# At what body thickness is the threshold of a doped double-gate transistor stationary?

I am setting up a statistical model for a silicon fin with a gate on each sidewall. The fin is doped at 5 × 10¹⁸ cm$^{-3}$ and the equivalent oxide thickness is 1 nm. A thicker fin holds more acceptor charge, which should raise the threshold voltage. A thinner fin confines the electrons more strongly, which should raise it too. Is there a thickness $t$ at which $dV_{\rm th}/dt=0$? I would like to see the condition derived, including the effect of the band bending inside the fin on the subband energy. How much threshold spread does a thickness fluctuation still cause at that point?

## Answer

Under the premises below there is one such thickness, and it is a minimum of the threshold. It is the positive solution of

$$\frac{qN}{2C}+\frac{qNt}{\varepsilon_s}\left(\frac16+\frac1{2\pi^2}\right)=\frac{\pi^2\hbar^2}{q\,m_z t^3}.$$

The three terms are the thickness derivatives of the oxide voltage, of the band bending averaged over the ground state, and (with reversed sign) of the confinement energy divided by $q$.

### Premises and conventions

1. **Geometry.** The body is a slab $-t/2\le x\le t/2$ of permittivity $\varepsilon_s$, uniform in the other two directions. This describes a long channel in a tall fin. The device is n-channel, and $q>0$ is the elementary charge.
2. **Charge.** The body contains fully ionised acceptors, treated as a uniform continuum of density $N>0$. It is fully depleted: electrons and holes are left out of Poisson's equation. For the electrons this means that their sheet density at threshold is taken to be much smaller than $Nt$.
3. **Gates.** Both gates are at the voltage $V_G$ and have the work function $\Phi_M$. Each is separated from the body by a charge-free dielectric of capacitance $C$ per unit area. The electron affinity of the body is $\chi$, and both $\Phi_M$ and $\chi$ are energies.
4. **Electrons.** The conduction band consists of $g$ equivalent parabolic valleys, with mass $m_z$ across the body and density-of-states mass $m_d$ in its plane. The two interfaces are hard walls. The potential of the acceptors is treated in first-order perturbation theory.
5. **Threshold.** Source and drain are grounded, and their Fermi level is the zero of energy. The electrons occupy the ground subband alone, at temperature $T$. The threshold $V_{\rm th}$ is the gate voltage at which their sheet density reaches a fixed value $n_{\rm th}$.
6. **What varies.** All the parameters named above, other than $t$ itself, are independent of $t$.

### Step 1: the potential in the body and the oxide voltage

The charge density in the body is $-qN$, so Poisson's equation for the electrostatic potential reads

$$\frac{d^2\phi}{dx^2}=\frac{qN}{\varepsilon_s}.$$

The two gates are identical, so $\phi$ is even and $\phi'(0)=0$. One integration gives $\phi'=qNx/\varepsilon_s$. A second, with $\phi_s$ the potential at either interface, gives

$$\phi(x)=\phi_s-\frac{qN}{2\varepsilon_s}\left(\frac{t^2}{4}-x^2\right).\tag{1}$$

The displacement field is continuous at the interface, where its magnitude is $\varepsilon_s\phi'(t/2)=qNt/2$. Each gate therefore balances half of the acceptor charge, and the potential drop from gate to interface is

$$V_{\rm ox}=\frac{qNt}{2C}.\tag{2}$$

Next we tie the band edge to the gate voltage. The Fermi level of the gate lies at $-qV_G$, so the vacuum level there lies at $\Phi_M-qV_G$. Crossing the dielectric lowers the potential by $V_{\rm ox}$ and so raises the electron energy by $qV_{\rm ox}$. The conduction band edge lies $\chi$ below the local vacuum level. At the interface it is therefore

$$E_{cs}=\Phi_M-\chi-qV_G+qV_{\rm ox}.\tag{3}$$

Inside the body the band edge is $E_c(x)=E_{cs}-q[\phi(x)-\phi_s]$. With the scaled coordinate $u=x/t$, equation (1) turns this into

$$E_c=E_{cs}+w\left(\frac14-u^2\right),\qquad w=\frac{q^2Nt^2}{2\varepsilon_s}.\tag{4}$$

The electrons thus move in a box whose floor has a parabolic hump of height $w/4$ at the centre. The gate voltage shifts this floor rigidly through $E_{cs}$ and leaves its shape unchanged.

### Step 2: the subband energies

Measured from $E_{cs}$, the Hamiltonian for motion across the body is

$$H=-\frac{\hbar^2}{2m_zt^2}\frac{d^2}{du^2}+w\left(\frac14-u^2\right),$$

with $\psi(\pm\tfrac12)=0$. Without the hump, the eigenfunctions normalised on $-\tfrac12\le u\le\tfrac12$ are $\psi_n=\sqrt2\cos n\pi u$ for odd $n$ and $\psi_n=\sqrt2\sin n\pi u$ for even $n$. Their energies are $n^2E_b$, where the box energy is

$$E_b=\frac{\pi^2\hbar^2}{2m_zt^2}.\tag{5}$$

The first-order shift is the expectation value of the hump, for which we need $\langle u^2\rangle$. Two integrations by parts give

$$\int u^2\cos ku\,du=\frac{u^2\sin ku}{k}+\frac{2u\cos ku}{k^2}-\frac{2\sin ku}{k^3}.$$

For $k=2\pi j$ with $j$ a positive integer, the sines vanish at $u=\pm\tfrac12$ and the cosine equals $(-1)^j$. Hence

$$I_j\equiv\int_{-1/2}^{1/2}u^2\cos(2\pi ju)\,du=\frac{(-1)^j}{2\pi^2j^2}.\tag{6}$$

For either parity, $\psi_n^2=1-(-1)^n\cos 2\pi nu$. The constant term contributes $1/12$ to $\langle u^2\rangle_n$, so

$$\langle u^2\rangle_n=\frac1{12}-(-1)^nI_n=\frac1{12}-\frac1{2\pi^2n^2}.$$

Subtracting this from $1/4$ gives the subband edges to first order in $w$:

$$E_n=E_{cs}+n^2E_b+w\left(\frac16+\frac1{2\pi^2n^2}\right).\tag{7}$$

For the ground subband,

$$E_1=E_{cs}+E_b+\beta w,\qquad \beta=\frac16+\frac1{2\pi^2},\tag{8}$$

and $\beta$ = 0.2173. The part $1/6$ is the average of $\tfrac14-u^2$ over a uniform density. The part $1/(2\pi^2)$ is added because the ground state has more weight at the centre, where the hump is highest.

### Step 3: the threshold voltage

With spin included, a parabolic subband has the constant density of states $gm_d/(\pi\hbar^2)$ per unit area. Integrating the Fermi function over it gives

$$n_s=\frac{gm_d}{\pi\hbar^2}\int_{E_1}^{\infty}\frac{dE}{1+e^{E/k_BT}}=N_{2D}\ln\left(1+e^{-E_1/k_BT}\right),$$

where $N_{2D}=gm_dk_BT/(\pi\hbar^2)$. Setting $n_s=n_{\rm th}$ and solving for $E_1$ shows that threshold is reached when

$$E_1=\Delta\equiv-k_BT\ln\left(e^{n_{\rm th}/N_{2D}}-1\right).\tag{9}$$

Nothing in $\Delta$ depends on $t$. Insert (2) and (3) in (8), set $E_1=\Delta$ and solve for the gate voltage:

$$V_{\rm th}=V_0+\frac{qNt}{2C}+\beta\,\frac{qNt^2}{2\varepsilon_s}+\frac{\pi^2\hbar^2}{2qm_zt^2},\tag{10}$$

with $V_0=(\Phi_M-\chi-\Delta)/q$. In terms of the three positive constants

$$a=\frac{qN}{2C},\qquad b=\frac{\beta qN}{\varepsilon_s},\qquad c=\frac{\pi^2\hbar^2}{qm_z},$$

this is

$$V_{\rm th}=V_0+at+\frac{bt^2}{2}+\frac{c}{2t^2}.\tag{11}$$

The constancy of $V_0$ rests on defining the threshold by a sheet density. For $n_{\rm th}\ll N_{2D}$, equation (9) becomes $\Delta=k_BT\ln(N_{2D}/n_{\rm th})$. Fixing the mean volume density instead would make $n_{\rm th}$ proportional to $t$ and add $k_BT/(qt)$ to the slope of $V_{\rm th}$. Everything below uses the sheet density of premise 5.

### Step 4: the stationary thickness

The slope and curvature of (11) are

$$S(t)=\frac{dV_{\rm th}}{dt}=a+bt-\frac{c}{t^3},\qquad K(t)=\frac{d^2V_{\rm th}}{dt^2}=b+\frac{3c}{t^4}.\tag{12}$$

Setting $S(t_*)=0$ and restoring the constants gives the result:

$$\boxed{\;\frac{qN}{2C}+\frac{qNt_*}{\varepsilon_s}\left(\frac16+\frac1{2\pi^2}\right)=\frac{\pi^2\hbar^2}{q\,m_z\,t_*^3}\;}\tag{13}$$

**Existence and uniqueness.** The slope $S$ is continuous for $t>0$. It tends to $-\infty$ as $t\to0$ and to $+\infty$ as $t\to\infty$, so it has a zero. Since $K>0$, the slope increases strictly and cannot have a second zero. That zero is the global minimum of $V_{\rm th}$. The work function, the temperature, $n_{\rm th}$, $g$ and $m_d$ enter (10) through $V_0$, so they do not affect $t_*$.

Using $c/t_*^3=a+bt_*$ to eliminate $c$ from (11) and (12) gives the value and the curvature at the minimum:

$$V_{\rm th}(t_*)-V_0=\frac32at_*+bt_*^2,\qquad K_*=\frac{3a}{t_*}+4b.\tag{14}$$

**A bracket for the root.** Multiplying (13) by $t_*^3/c$ puts it in the form

$$\left(\frac{t_*}{t_a}\right)^3+\left(\frac{t_*}{t_b}\right)^4=1,\qquad t_a=\left(\frac ca\right)^{1/3},\quad t_b=\left(\frac cb\right)^{1/4}.\tag{15}$$

Both terms are positive, so each is less than 1, and at least one of them is $1/2$ or more. With $t_m$ the smaller of $t_a$ and $t_b$, it follows that

$$2^{-1/3}\,t_m\le t_*<t_m.$$

**Dependence on the parameters.** Write the condition as $at_*^3+bt_*^4=c$ and take its differential, using $a\propto N/C$, $b\propto N$ and $c\propto1/m_z$. After division by $t_*^3$,

$$(3a+4bt_*)\,d\ln t_*=-(a+bt_*)\,(d\ln N+d\ln m_z)+a\,d\ln C.$$

The logarithmic sensitivities are therefore

$$\frac{\partial\ln t_*}{\partial\ln N}=\frac{\partial\ln t_*}{\partial\ln m_z}=-\frac{a+bt_*}{3a+4bt_*},\qquad\frac{\partial\ln t_*}{\partial\ln C}=\frac{a}{3a+4bt_*}.\tag{16}$$

The first lies between $-1/3$ and $-1/4$. Heavier doping or a heavier mass moves the stationary point to a thinner body, and a larger oxide capacitance moves it to a thicker one.

### Step 5: the spread that remains

Let each device have a uniform thickness $\bar t+\delta$, where $\delta$ varies from device to device as a Gaussian of zero mean and standard deviation $\sigma_t\ll\bar t$. As the statistical model, take the second-order Taylor polynomial of (11), with $S$ and $K$ evaluated at $\bar t$:

$$\delta V=S\delta+\tfrac12K\delta^2.$$

The Gaussian moments are $\langle\delta^2\rangle=\sigma_t^2$, $\langle\delta^3\rangle=0$ and $\langle\delta^4\rangle=3\sigma_t^4$. They give $\langle\delta V\rangle=K\sigma_t^2/2$ and $\langle\delta V^2\rangle=S^2\sigma_t^2+\tfrac{3}{4}\sigma_t^4K^2$. The variance is the second of these minus the square of the first:

$$\sigma_V^2=S^2\sigma_t^2+\tfrac12K^2\sigma_t^4.\tag{17}$$

At $\bar t=t_*$ the first term vanishes, which leaves $\sigma_V=K_*\sigma_t^2/\sqrt2$. The spread is then quadratic in $\sigma_t$. Its distribution is one-sided, because $\delta V=K_*\delta^2/2$ cannot be negative: a thickness error of either sign raises the threshold.

The threshold is not stationary with respect to doping at this point. From (11), $\partial V_{\rm th}/\partial\ln N=at+bt^2/2$, which is positive at every thickness.

### Step 6: two corrections to the root

Suppose a term with slope $\delta S$ is added to $V_{\rm th}$. Linearising the stationarity condition about $t_*$ gives $K_*\,\delta t+\delta S=0$, so to first order in the added term

$$\delta t=-\frac{\delta S(t_*)}{K_*}.\tag{18}$$

**Second order in the hump.** The hump is even, so it couples the ground state to the states of odd $n$. For odd $n\ge3$ we have $\psi_n\psi_1=\cos(n-1)\pi u+\cos(n+1)\pi u$, and (6) gives

$$\left|\langle n|u^2|1\rangle\right|=\left|I_{(n-1)/2}+I_{(n+1)/2}\right|=\frac{8n}{\pi^2(n^2-1)^2}.$$

The energy denominators are $(n^2-1)E_b$, so the second-order shift of the ground subband is

$$E^{(2)}=-\kappa\,\frac{w^2}{E_b},\qquad\kappa=\frac{64}{\pi^4}\sum_{\text{odd }n>1}\frac{n^2}{(n^2-1)^5},$$

with $\kappa$ = 1.83 × 10⁻⁴. Define $\lambda=w/E_b$. The definitions of $b$ and $c$ give $\beta\lambda=bt^4/c$, which at $t_*$ is the second term of (15). Hence $\lambda<1/\beta$ at the stationary point, whatever the values of $N$, $C$ and $m_z$.

Since $E^{(2)}\propto t^6$, the added slope is $\delta S=6E^{(2)}/(qt)=-3\kappa\lambda^2c/t^3$. Equation (12) gives $K_*t_*=(3+\beta\lambda)c/t_*^3$. Then (18) becomes

$$\frac{\delta t}{t_*}=\frac{3\kappa\lambda^2}{3+\beta\lambda}<\frac{3\kappa}{4\beta^2}.\tag{19}$$

The inequality holds because the middle expression increases with $\lambda$. The bound equals 0.29 %.

**Occupation of the second subband.** By (7), the second subband lies above the first by

$$G=3E_b-\frac{3w}{8\pi^2}.$$

For $n_{\rm th}\ll N_{2D}$ the occupations follow Boltzmann statistics, and including this subband multiplies $n_s$ by $1+e^{-G/k_BT}$. The same sheet density is then reached at a gate voltage that differs by $-(k_BT/q)\ln(1+e^{-G/k_BT})$. The slope of this term is $(p/q)\,dG/dt$, where $p=1/(1+e^{G/k_BT})$ is the fraction of the electrons in the second subband. With $E_b\propto t^{-2}$ and $w\propto t^2$, equation (18) gives

$$\delta t=\frac{p}{qK_*t_*}\left(6E_b+\frac{3w}{4\pi^2}\right).\tag{20}$$

Both corrections move the stationary point to a thicker body.

### Numerical illustration

Take your fin, with $N$ = 5 × 10¹⁸ cm$^{-3}$ and an equivalent oxide thickness $t_{\rm ox}$ = 1 nm, at $T$ = 300 K. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute). The equivalent thickness is referred to an assumed relative permittivity $\varepsilon_{\rm ref}$ = 3.9, so that $C=\varepsilon_{\rm ref}\,\varepsilon_0/t_{\rm ox}$ = 0.0345 F/m² per gate. For the confinement mass I assume $m_z$ = 0.3 free-electron masses. The figures that follow belong to the model with these assumed parameters.

The three constants are

- $a$ = 11.6 mV/nm,
- $b$ = 1.68 mV/nm²,
- $c$ = 2.51 V nm².

They give $t_a$ = 6.00 nm and $t_b$ = 6.21 nm, so the root lies between 4.76 nm and 6.00 nm. Solving (15) gives

**$t_*$ = 5.00 nm.**

At this thickness the oxide voltage contributes 11.6 mV/nm to the slope and the band bending contributes 8.41 mV/nm. Together they cancel the confinement term, of magnitude 20.0 mV/nm. The acceptor sheet density, against which premise 2 requires $n_{\rm th}$ to be small, is $Nt_*$ = 2.5 × 10¹² cm$^{-2}$. By (16), $t_*$ varies locally as $N$ to the power −0.292 and as $C$ to the power 0.169.

For an assumed thickness spread $\sigma_t$ = 0.2 nm, equations (11), (12) and (17) give:

| $\bar t$ (nm) | $V_{\rm th}-V_0$ (mV) | $S$ (mV/nm) | $K$ (mV/nm²) | $\sigma_V$ (mV) |
|---|---|---|---|---|
| 4.00 | 138 | −20.8 | 31.1 | 4.3 |
| 5.00 | 129 | 0 | 13.7 | 0.39 |
| 6.00 | 135 | 10.1 | 7.48 | 2.0 |

The spread at $t_*$ is less than a quarter of that in either neighbouring row, and the mean threshold there lies 0.27 mV above the minimum.

The total $V_{\rm th}-V_0$ passes through a single minimum at $t_*$ = 5.00 nm, where the fall of the confinement term $c/(2t^2)$ is balanced by the rise of the oxide voltage $at$ and the band bending $bt^2/2$. The curves show these three terms of (11) and their sum against thickness, for $N$ = 5 × 10¹⁸ cm$^{-3}$, $t_{\rm ox}$ = 1 nm and $m_z$ = 0.3 free-electron masses. The minimum is lopsided: the threshold climbs more steeply on the thin side, where confinement dominates.

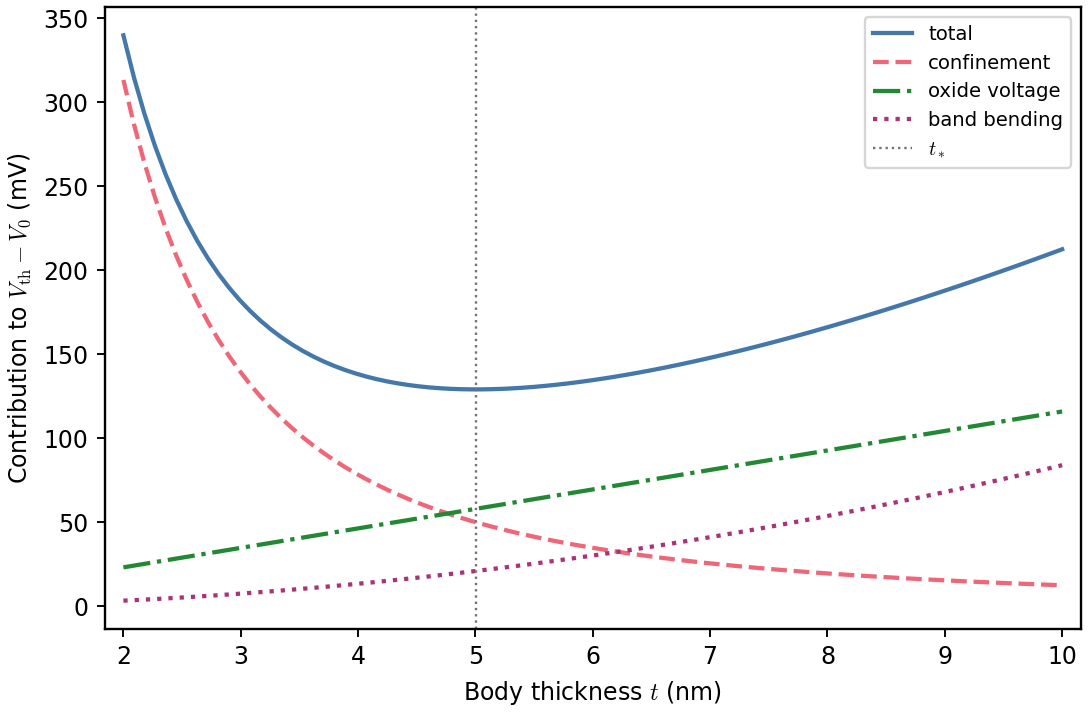

For the corrections of step 6, the energies at $t_*$ are $E_b$ = 50.1 meV and $w$ = 96.8 meV, so $\lambda$ = 1.93. Equation (19) then shifts the root by 0.0030 nm. The second subband lies $G$ = 147 meV above the first and holds 0.34 % of the electrons, so (20) shifts the root by 0.015 nm. Together these two shifts amount to 0.37 % of the model's stationary thickness of 5.00 nm.